Dear colleague,

For your viscosities of the $n$-alkanes from heptane to heptadecane I take as a model a liquid of $N$ identical molecules, each in a cell formed by its neighbours. The volume per molecule is $v_0+v_f$, where the occupied volume $v_0$ is constant and $v_f$ is the free volume per molecule. Cell $i$ offers its molecule a free volume $v_i\ge 0$. Neighbouring cells may claim the same empty space, which I allow for by a constant overlap factor $0<g\le 1$:
\begin{equation}
g\sum_{i=1}^{N}v_i=Nv_f ,\qquad \bar v=\frac{v_f}{g}.
\label{eq:sum}
\end{equation}
Here $\bar v$ is the mean of the $v_i$. A molecule can change place when the free volume of its cell exceeds a fixed critical value $v^*$, and is trapped otherwise. I measure the fractional free volume $f$ against the occupied volume and define
\begin{equation}
f=\frac{v_f}{v_0},\qquad B=\frac{gv^*}{v_0},\qquad\text{so that}\qquad \frac{v^*}{\bar v}=\frac{B}{f}.
\label{eq:def}
\end{equation}

\section*{First route: counting}

Let the free volume of a cell take the values $j\Delta$, with $j=0,1,2,\dots$ and a small step $\Delta$. Suppose that moving free volume between cells costs no energy, and that all assignments obeying \eqref{eq:sum} are equally probable. If $N_j$ cells have the value $j\Delta$, the number of assignments is
\begin{equation}
W=\frac{N!}{\prod_j N_j!},\qquad \sum_j N_j=N,\qquad \sum_j j\Delta\,N_j=N\bar v .
\end{equation}
For large $N$, Stirling's formula gives $\ln W=N\ln N-\sum_j N_j\ln N_j$. With Lagrange multipliers $\lambda_0$ and $\lambda$ for the two constraints, $\ln W$ is stationary when
\begin{equation}
-\ln N_j-1-\lambda_0-\lambda j\Delta=0 .
\label{eq:lagrange}
\end{equation}
The matrix of second derivatives is diagonal with entries $-1/N_j<0$, and the constraints are linear, so this point is the unique maximum.

By \eqref{eq:lagrange}, $N_j$ is proportional to $q^j$ with $q=e^{-\lambda\Delta}$. Summing the geometric series in the two constraints gives
\begin{equation}
\frac{N_j}{N}=(1-q)q^j,\qquad \frac{q\Delta}{1-q}=\bar v,\qquad q=\frac{\bar v}{\bar v+\Delta}.
\end{equation}
The fraction of cells with free volume at least $v=j\Delta$ is therefore $q^j=(1+\Delta/\bar v)^{-v/\Delta}$. As $\Delta\to0$ at fixed $v$, it tends to $e^{-v/\bar v}$. Minus its derivative is the Cohen--Turnbull probability density,
\begin{equation}
p(v)=\frac{g}{v_f}\exp\left(-\frac{gv}{v_f}\right).
\label{eq:ct}
\end{equation}

To obtain transport, let a molecule with $v>v^*$ move at the mean thermal speed $u=(8k_BT/\pi m)^{1/2}$, where $m$ is its mass and $T$ the temperature. Its paths are straight and randomly directed, with exponentially distributed lengths of mean $\ell$. Its velocity autocorrelation is then $u^2e^{-ut/\ell}$, and the Green--Kubo formula, one third of the time integral of this function, gives the diffusivity $\ell u/3$. Trapped molecules contribute zero. I take the diffusion coefficient of the liquid to be the average over cells:
\begin{equation}
D=\frac{\ell u}{3}\int_{v^*}^{\infty}p(v)\,dv=\frac{\ell u}{3}\exp\left(-\frac{gv^*}{v_f}\right).
\label{eq:D1}
\end{equation}
Assume next the Stokes--Einstein relation for a sphere of radius $r$ without slip, $D=k_BT/(6\pi r\eta)$. With \eqref{eq:def}, the viscosity takes Doolittle's form,
\begin{equation}
\eta=A_1e^{B/f},\qquad A_1=\frac{k_BT}{2\pi r\ell u}.
\label{eq:eta1}
\end{equation}

\section*{Second route: exchange kinetics}

Now drop the counting and prescribe a dynamics. Each cell takes part in exchanges at a rate $\nu$ that is independent of its free volume. In an exchange it pools its free volume $v$ with the free volume $v'$ of a statistically independent partner. It keeps a fraction $x$ of the pool $s=v+v'$, with $x$ uniform between 0 and 1, and the partner keeps the rest. Every exchange conserves the sum in \eqref{eq:sum}.

The pool has the density $Q(s,t)$, the convolution of $p$ with itself. A pool $s$ yields a share $v<s$ with density $1/s$. Balancing gain against loss, for $N\to\infty$,
\begin{equation}
\frac{\partial p(v,t)}{\partial t}=\nu\left[\int_v^\infty\frac{Q(s,t)}{s}\,ds-p(v,t)\right],\qquad
Q(s,t)=\int_0^s p(v',t)\,p(s-v',t)\,dv' .
\label{eq:kin}
\end{equation}
Start from any distribution with mean $\bar v$ and finite moments, and define $\mu_k=\langle v^k\rangle/k!$. Since $\langle x^k\rangle=1/(k+1)$, the binomial theorem gives the $k$th moment of the new share $xs$ as
\begin{equation}
\langle (xs)^k\rangle=\frac{1}{k+1}\sum_{j=0}^{k}\binom{k}{j}\langle v^j\rangle\langle v^{k-j}\rangle
=\frac{k!}{k+1}\sum_{j=0}^{k}\mu_j\mu_{k-j}.
\end{equation}
By \eqref{eq:kin}, $\langle v^k\rangle$ changes at the rate $\nu[\langle(xs)^k\rangle-\langle v^k\rangle]$. Thus $\mu_0=1$ and $\mu_1=\bar v$ stay constant. For $k\ge2$, separating the terms $j=0$ and $j=k$ leaves
\begin{equation}
\frac{d\mu_k}{dt}=-\nu\,\frac{k-1}{k+1}\,\mu_k+\frac{\nu}{k+1}\sum_{j=1}^{k-1}\mu_j\mu_{k-j}.
\label{eq:mom}
\end{equation}
For $k=2$ this says that $\mu_2-\bar v^2$ decays as $e^{-\nu t/3}$. Suppose that $\mu_j\to\bar v^j$ for all $j<k$. The sum in \eqref{eq:mom} then tends to $(k-1)\bar v^k$, and this damped linear equation drives $\mu_k$ to $\bar v^k$. By induction, $\langle v^k\rangle\to k!\,\bar v^k$ for every $k$.

These are the moments of $e^{-v/\bar v}/\bar v$. Its moment generating function is finite near zero, so the moments determine it uniquely, and by the Fr\'echet--Shohat theorem the distribution converges to it. With $\bar v=v_f/g$ we have recovered \eqref{eq:ct}, now as the long-time limit of a dynamics.

For transport, let a molecule jump a distance $\ell$ whenever an exchange leaves it a share larger than $v^*$. The jump directions are independent and isotropic, and jumps leave $p$ unchanged. In the stationary state $Q(s)=s\,e^{-s/\bar v}/\bar v^2$, and a pool $s>v^*$ gives a sufficient share with probability $1-v^*/s$. The mean jump rate is
\begin{equation}
\Gamma=\nu\int_{v^*}^{\infty}\left(1-\frac{v^*}{s}\right)\frac{s\,e^{-s/\bar v}}{\bar v^2}\,ds=\nu e^{-v^*/\bar v}.
\end{equation}
The mean square displacement is $\Gamma t\ell^2=6Dt$, so
\begin{equation}
D=\frac{\nu\ell^2}{6}\exp\left(-\frac{gv^*}{v_f}\right).
\label{eq:D2}
\end{equation}
Assume that shear stress relaxes as in a Maxwell liquid, with modulus $G$ and at the rate $\Gamma$. The viscosity is the time integral of the relaxation modulus, and Doolittle's form follows again:
\begin{equation}
\eta=\int_0^\infty Ge^{-\Gamma t}\,dt=A_2e^{B/f},\qquad A_2=\frac{G}{\nu}.
\label{eq:eta2}
\end{equation}

\section*{From Doolittle to Williams--Landel--Ferry}

At fixed pressure, let $f$ be linear in temperature, with slope $\alpha_f>0$ and value $f_g>0$ at the glass temperature $T_g$:
\begin{equation}
f=f_g+\alpha_f(T-T_g).
\label{eq:lin}
\end{equation}
Write $A$ for either prefactor. I define the shift factor $a_T$ as $\eta/A$ at $T$ divided by $\eta/A$ at $T_g$; for constant $A$ it is the ratio of the viscosities. Both \eqref{eq:eta1} and \eqref{eq:eta2} give
\begin{equation}
\ln a_T=\frac{B}{f}-\frac{B}{f_g}=-\frac{B}{f_g}\,\frac{\alpha_f(T-T_g)}{f_g+\alpha_f(T-T_g)} .
\end{equation}
Dividing by $\ln10$ and cancelling $\alpha_f$ yields the Williams--Landel--Ferry (WLF) equation,
\begin{equation}
\log_{10}a_T=-\frac{C_1(T-T_g)}{C_2+T-T_g},\qquad C_1=\frac{B}{f_g\ln10},\qquad C_2=\frac{f_g}{\alpha_f}.
\label{eq:wlf}
\end{equation}
It requires $f>0$, that is, $T>T_g-C_2$. You may refer your data to another temperature $T_r$ in this range. Replacing $f_g$ by $f(T_r)$ preserves the form, with $C_2'=C_2+T_r-T_g$ and $C_1'=C_1C_2/C_2'$. Multiplying $B$, $f_g$ and $\alpha_f$ by a common factor leaves $C_1$ and $C_2$ unchanged, so a fit of \eqref{eq:wlf} cannot fix the three separately.

\section*{A model alkane series}

Give a chain of $n$ carbon atoms the occupied volume $v_0=nw$, and let each of its two ends add a free volume $v_e$. Let $T_\infty$ be the temperature at which the infinite chain has $f=f_g$, and define $T_g$ for each $n$ by the same condition:
\begin{equation}
f=f_g+\alpha_f(T-T_\infty)+\frac{2v_e}{nw},\qquad T_g(n)=T_\infty-\frac{2v_e}{nw\alpha_f}.
\end{equation}
I assume the round model parameters $B=1$, $f_g=0.025$, $\alpha_f=0.001$~K$^{-1}$, $T_\infty=200$~K and $v_e/w=0.4$ for all $n$. A common $B$ means that $gv^*$ grows in proportion to $n$. Then $C_1=17.4$ and $C_2=25$~K, and at $T=300$~K the model gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $T_g$ (K) & $f$ & $\log_{10}a_T$ & $\eta/A$ relative to $n=7$\\
\hline
7 & 85.7 & 0.239 & $-15.56$ & 1\\
10 & 120.0 & 0.205 & $-15.25$ & 2.01\\
13 & 138.5 & 0.187 & $-15.04$ & 3.26\\
17 & 152.9 & 0.172 & $-14.85$ & 5.12\\
\hline
\end{tabular}
\end{center}

Longer chains have fewer ends per occupied volume, hence smaller $f$ and larger $\eta/A$. These numbers belong to the model and are no data on real alkanes.

The logarithm of the shift factor, $\log_{10}a_T$, is plotted against temperature for the four model chains, with the common constants $C_1=17.4$ and $C_2=25$~K. The curves are one WLF curve displaced along the temperature axis by the differences in $T_g(n)$, and the vertical gap between two of them is the logarithm of their ratio of $\eta/A$. The gaps are small at the 300~K of the table and widen on cooling, because the longer chains approach their glass temperature first.

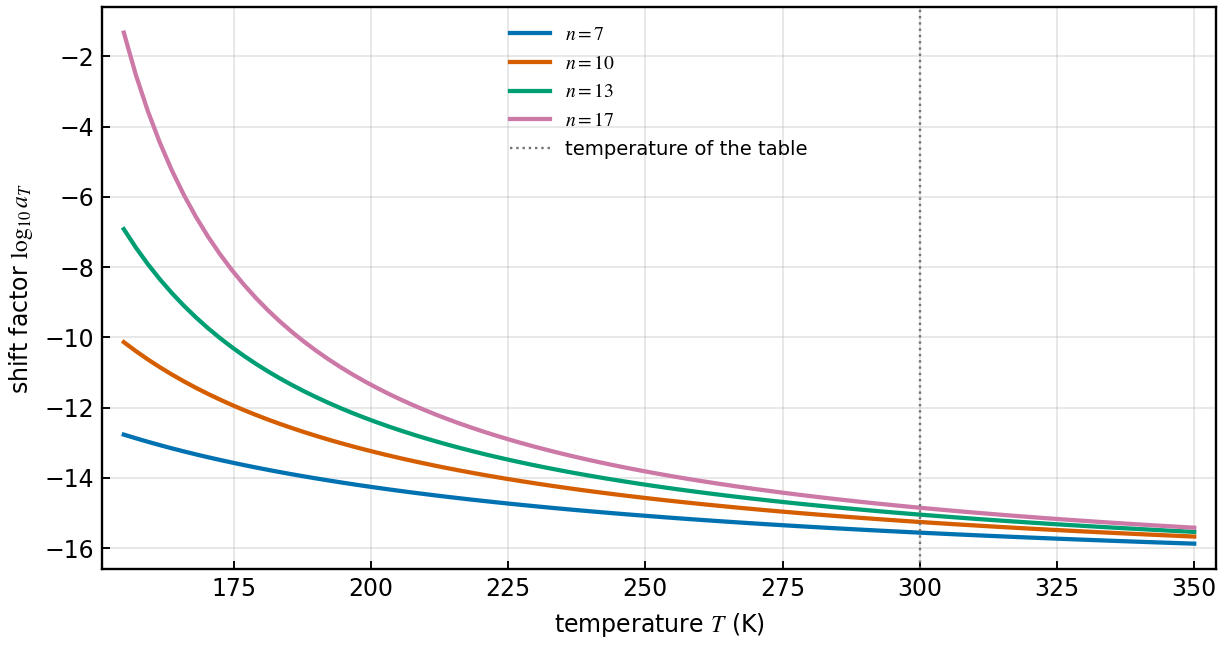

\section*{What each route assumes}

Both routes assume a fixed total of free volume at each temperature, a sharp threshold $v^*$, constant $g$, $v^*$ and $v_0$, and a liquid that does not crystallise. Both need the linear law \eqref{eq:lin} to pass from Doolittle to WLF.

The first route assumes equilibrium, no energy cost for redistribution, and equal weight for equal intervals of $v$. If the value $j\Delta$ carried a weight $\omega_j$, then $W$ would gain the factor $\prod_j\omega_j^{N_j}$ and the maximum would lie at $N_j\propto\omega_jq^j$. Weights proportional to $j$ would thus give $p\propto ve^{-\lambda v}$ in place of \eqref{eq:ct}. Its transport step assumes free flights and the Stokes--Einstein relation. At fixed $r$ and $\ell$, $A_1$ is proportional to $T^{1/2}$, so $\log_{10}[\eta(T)/\eta(T_g)]$ exceeds $\log_{10}a_T$ by $\frac12\log_{10}(T/T_g)$. For the table this term is 0.27 at $n=7$ and 0.15 at $n=17$.

The second route postulates no equal probabilities for the states of the whole liquid. It assumes independent partners, an exchange rate independent of $v$, a uniform division of the pool, and enough time to reach the stationary state, the variance relaxing in a time $3/\nu$. For another division, symmetric between the partners and independent of $s$, stationarity requires
\begin{equation}
\langle v^2\rangle=2\langle x^2\rangle\left(\langle v^2\rangle+\bar v^2\right).
\end{equation}
The uniform division has $\langle x^2\rangle=1/3$ and gives the exponential value $\langle v^2\rangle=2\bar v^2$. Equal halves have $\langle x^2\rangle=1/4$ and give $\langle v^2\rangle=\bar v^2$, a distribution of zero width. The transport step assumes uncorrelated jumps and a single stress relaxation rate, and $a_T$ is the viscosity ratio itself when $G/\nu$ is independent of temperature.

The exponential cancels in the product of diffusion coefficient and viscosity. Equations \eqref{eq:D1} and \eqref{eq:eta1} give $D\eta=k_BT/(6\pi r)$, whereas \eqref{eq:D2} and \eqref{eq:eta2} give $D\eta=G\ell^2/6$. If $r$, $G$ and $\ell$ are known independently, measuring $D$ and $\eta$ on one sample therefore tests these two relations independently of the free-volume distribution.